Dear colleague,

The peak temperature of a lateral transistor on a bulk substrate follows from the heat equation in seven short problems. The premises are these.

• The substrate fills the half-space z ≥ 0, and heat flows in steady state.
• The conductivity does not depend on temperature.
• Heat enters uniformly through a rectangle of the surface z = 0. The rest of that surface is insulated.
• θ is the temperature rise above the substrate far away, so θ → 0 at large distance.
• L is the length of the heated rectangle along the current (x), and W is its width across the current (y). After a number, W means watt.
• P is the total power, and R = θ_max/P is the peak thermal resistance.

4H-SiC is listed in space group P6₃mc (compiled values, 2001), which has a sixfold screw axis along c. I take the surface normal along c and keep the resulting anisotropy from the start.

PROBLEM 1. The conductivity tensor

Show that a symmetric conductivity tensor with this symmetry has two independent values, k_a in the surface plane and k_c along z.

Solution. The tensor K must be unchanged by a turn of one sixth of a circle about z.

The pair (K_xz, K_yz) transforms as a vector in the plane. The turn leaves no vector in the plane unchanged except zero, so K_xz = K_yz = 0.

For the in-plane block, choose axes in which it is diagonal, with entries k₁ and k₂. Let Q be the matrix of the turn, with cosine 1/2 and sine √3/2. Invariance means QK − KQ = 0. The upper right element of this commutator is

(√3/2)(k₁ − k₂),

so k₁ = k₂ = k_a. The remaining entry is K_zz = k_c. The steady heat equation is therefore

k_a (∂²θ/∂x² + ∂²θ/∂y²) + k_c ∂²θ/∂z² = 0.

PROBLEM 2. A point source on the surface

Power P enters at the origin. Find θ everywhere.

Solution. Stretch the depth: ζ = z √(k_a/k_c). The heat equation becomes Laplace's equation in (x, y, ζ), which has the decaying solution

θ = A/s, with s = √(x² + y² + (k_a/k_c) z²).

The downward flux density is

−k_c ∂θ/∂z = k_a A z/s³.

It vanishes at z = 0 away from the origin, as the insulated surface demands. The constant A follows from the power crossing a plane at depth z > 0. With r² = x² + y²,

∫₀^∞ 2πr dr/s³ = 2π/(z √(k_a/k_c)),

so the power is

P = k_a A z · 2π/(z √(k_a/k_c)) = 2πA √(k_a k_c).

The depth z has dropped out, so every plane carries the same power. Define the geometric mean

k = √(k_a k_c).

Then

θ = P/(2πk s).

On the surface s = r, and θ = P/(2πk r). Surface temperatures thus depend on k_a and k_c through their product. An isotropic solid is the case k_a = k_c = k.

PROBLEM 3. The uniform rectangle and its hottest point

The power is spread uniformly over |x| < L/2, |y| < W/2. Write down θ and prove that its maximum over the whole substrate lies at the centre of the rectangle.

Solution. The heat equation and its boundary conditions are linear, so point sources add. With the power density q = P/(LW),

θ(x, y, z) = (q/2πk) ∬ dx′ dy′ / √((x′−x)² + (y′−y)² + (k_a/k_c) z²),

where (x′, y′) runs over the rectangle.

First, compare a point at depth z with the surface point above it. Setting z = 0 makes every denominator smaller, so the surface point is hotter.

Next, compare the surface point (x, y) with (0, y). Let u = x′ − x be the distance along x from observer to source element. For the observer at x = 0, u fills the window from −L/2 to L/2. For any other x the window is shifted. The shift removes some values with |u| < L/2 and adds an equal length of values with |u| > L/2. At each y′ the integrand falls as |u| grows, so the shift lowers the integral. Hence (0, y) is hotter than (x, y).

The same argument along y shows that (0, 0) is hotter than (0, y). The centre is the peak.

The four quadrants of the rectangle contribute equally there, so

θ_max = (4q/2πk) J(L/2, W/2),

J(a, b) = ∫₀^a dx ∫₀^b dy / √(x² + y²).

PROBLEM 4. The quadrant integral

Evaluate J(a, b).

Solution. The inner integral at fixed x > 0 is

∫₀^b dy/√(x² + y²) = asinh(b/x).

For the outer integral use integration by parts, with

d/dx asinh(b/x) = −b/(x √(x² + b²)).

This gives

∫₀^a asinh(b/x) dx = [x asinh(b/x)]₀^a + ∫₀^a b dx/√(x² + b²).

At x → 0 the inverse hyperbolic sine grows as a logarithm, so x asinh(b/x) → 0. The last integral is b asinh(a/b). Therefore

J(a, b) = a asinh(b/a) + b asinh(a/b).

Exchanging a and b leaves J unchanged, as the integral requires.

PROBLEM 5. The peak thermal resistance

Assemble R, and check it against a disc of the same area carrying the same power.

Solution. With a = L/2 and b = W/2,

4J(L/2, W/2) = 2 [L asinh(W/L) + W asinh(L/W)].

Insert this and q = P/(LW) into θ_max and divide by P:

R = [L asinh(W/L) + W asinh(L/W)] / (πk L W).

This is the result, with k = √(k_a k_c).

For the check, take a uniformly heated disc of radius ρ. Its centre rise is

(q/2πk) ∫₀^ρ 2πr dr/r = qρ/k.

Its power is qπρ², so its resistance is 1/(πkρ). Equal area means ρ = √(LW/π), which gives

R_disc = 1/(k √(πLW)).

To turn the disc into the rectangle, one moves heat from places with r < ρ to places with r > ρ, at equal area. Each such move lowers the centre temperature. Every rectangle must therefore obey R < R_disc.

For a square of side L the formula gives R = 2 asinh(1)/(πkL), that is 0.5611/(kL). The disc gives 1/(√π kL), that is 0.5642/(kL). The inequality holds.

PROBLEM 6. A wide transistor, and a thermometer at its end

(a) Find R for L/W → 0.
(b) Find the rise per watt at the midpoint of the short edge, x = 0, y = W/2, for any L and W.

Solution. (a) Put ε = L/W. The result of Problem 5 reads

πkW R = asinh(1/ε) + asinh(ε)/ε.

Since asinh(1/ε) = ln(1/ε) + ln(1 + √(1 + ε²)), the first term approaches ln(2/ε). The second approaches 1. Thus

R → [1 + ln(2W/L)] / (πkW).

Now hold the power per width, p = P/W, fixed. In this limit the peak rise is

θ_max = (p/πk) [1 + ln(2W/L)].

Doubling W at fixed p and L adds p ln 2/(πk) to the peak rise. Halving L at fixed p and W adds the same amount.

(b) Seen from the midpoint of the short edge, the source consists of two rectangles with sides L/2 and W that meet at the observer. Hence

R_end = 2J(L/2, W)/(2πkLW)
= [L asinh(2W/L) + 2W asinh(L/(2W))] / (2πkLW).

This equals the peak resistance of a transistor of width 2W. The reason is a simple doubling: put a second, equal source against the short edge. The observer is now at the centre of a source of width 2W. Both the rise and the total power have doubled, and their ratio has not changed.

For L/W → 0, part (a) applied to widths W and 2W gives

R_end/R → 1/2 + ln 2 / (2[1 + ln(2W/L)]).

The end of a wide transistor thus approaches half the peak rise, with a correction that decays as the inverse of a logarithm.

PROBLEM 7. A model 4H-SiC lateral transistor

The heated rectangle has L = 2 µm and W = 200 µm. The dissipated power is 1 W, and the substrate far away is at 300 K. For the model I assume conductivities k_a = 400 W/(m K) and k_c = 300 W/(m K). Find

(a) the peak resistance and peak temperature,
(b) the rise at the end of the heated strip,
(c) the change in peak rise when W is doubled at fixed power per width,
(d) the conductivity that a measured peak rise would yield.

Solution. (a) The effective conductivity is

k = √(k_a k_c) = 346 W/(m K).

The two terms in the bracket of R are

L asinh(W/L) = 10.6 µm,
W asinh(L/W) = 2.00 µm.

Dividing their sum by πkLW gives

R = 28.9 K/W.

The peak rise is RP = 28.9 K, and the peak temperature is 328.9 K.

Two checks are at hand. The disc bound of Problem 5 is 81.4 K/W, and R lies below it. The wide-transistor formula of Problem 6 gives 28.9 K/W. Its relative difference from the full formula is 1.3 × 10⁻⁶, so for this geometry the logarithmic form is enough.

How wide must the transistor be for the logarithmic form to serve? The plot compares it with the full R and the disc bound as W varies, at fixed L = 2 µm and k = 346 W/(m K). The logarithmic form is already close to R at W = L and fails for much smaller W, while the disc bound stays above R and comes closest to it at the square.

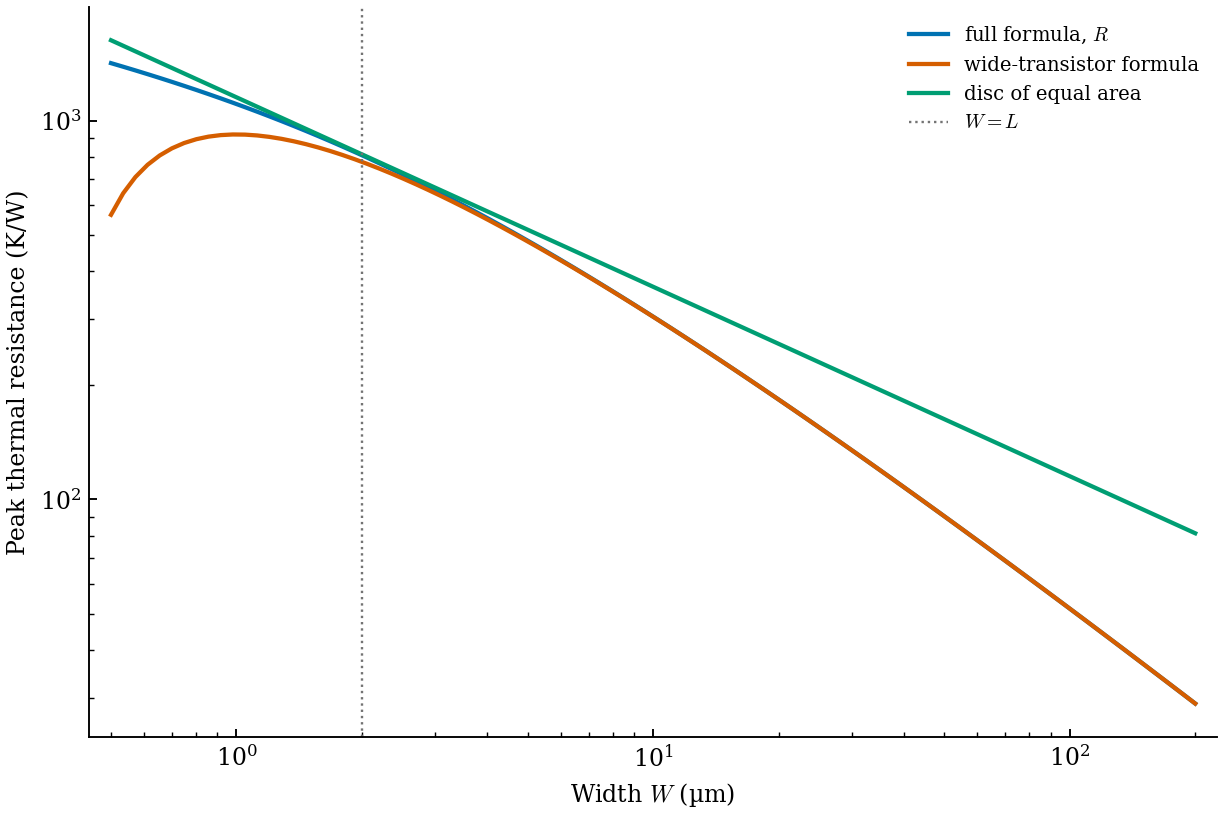

(b) The formula for the short edge gives R_end = 16.1 K/W, hence a rise of 16.1 K. The ratio to the peak is 0.555. A thermometer at the end of the strip must have its reading divided by this ratio to yield the peak rise.

(c) Doubling W at fixed power per width also doubles P. The new peak resistance equals R_end, so the new peak rise is 2P R_end = 32.1 K. The increase is 3.18 K, in agreement with p ln 2/(πk) from Problem 6. The areal power density has stayed the same, and the peak has still become hotter, because each point of the strip also receives heat from the added width.

(d) Solve the result for k:

k = [L asinh(W/L) + W asinh(L/W)] P / (πLW θ_max).

Suppose your thermometer gave a peak rise of 32 K at the same power, a made-up reading. The formula then returns k = 313 W/(m K). This is the geometric mean √(k_a k_c). By Problem 2, a steady temperature map of the surface fixes the product k_a k_c and cannot separate the two factors, however many points it contains. A reading at known depth z below the surface can separate them, because there the ratio k_a/k_c enters through s.

These temperatures belong to the model with its assumed conductivities. For other values of k_a and k_c at the same geometry and power, every rise in parts (a) to (c) scales as 1/√(k_a k_c).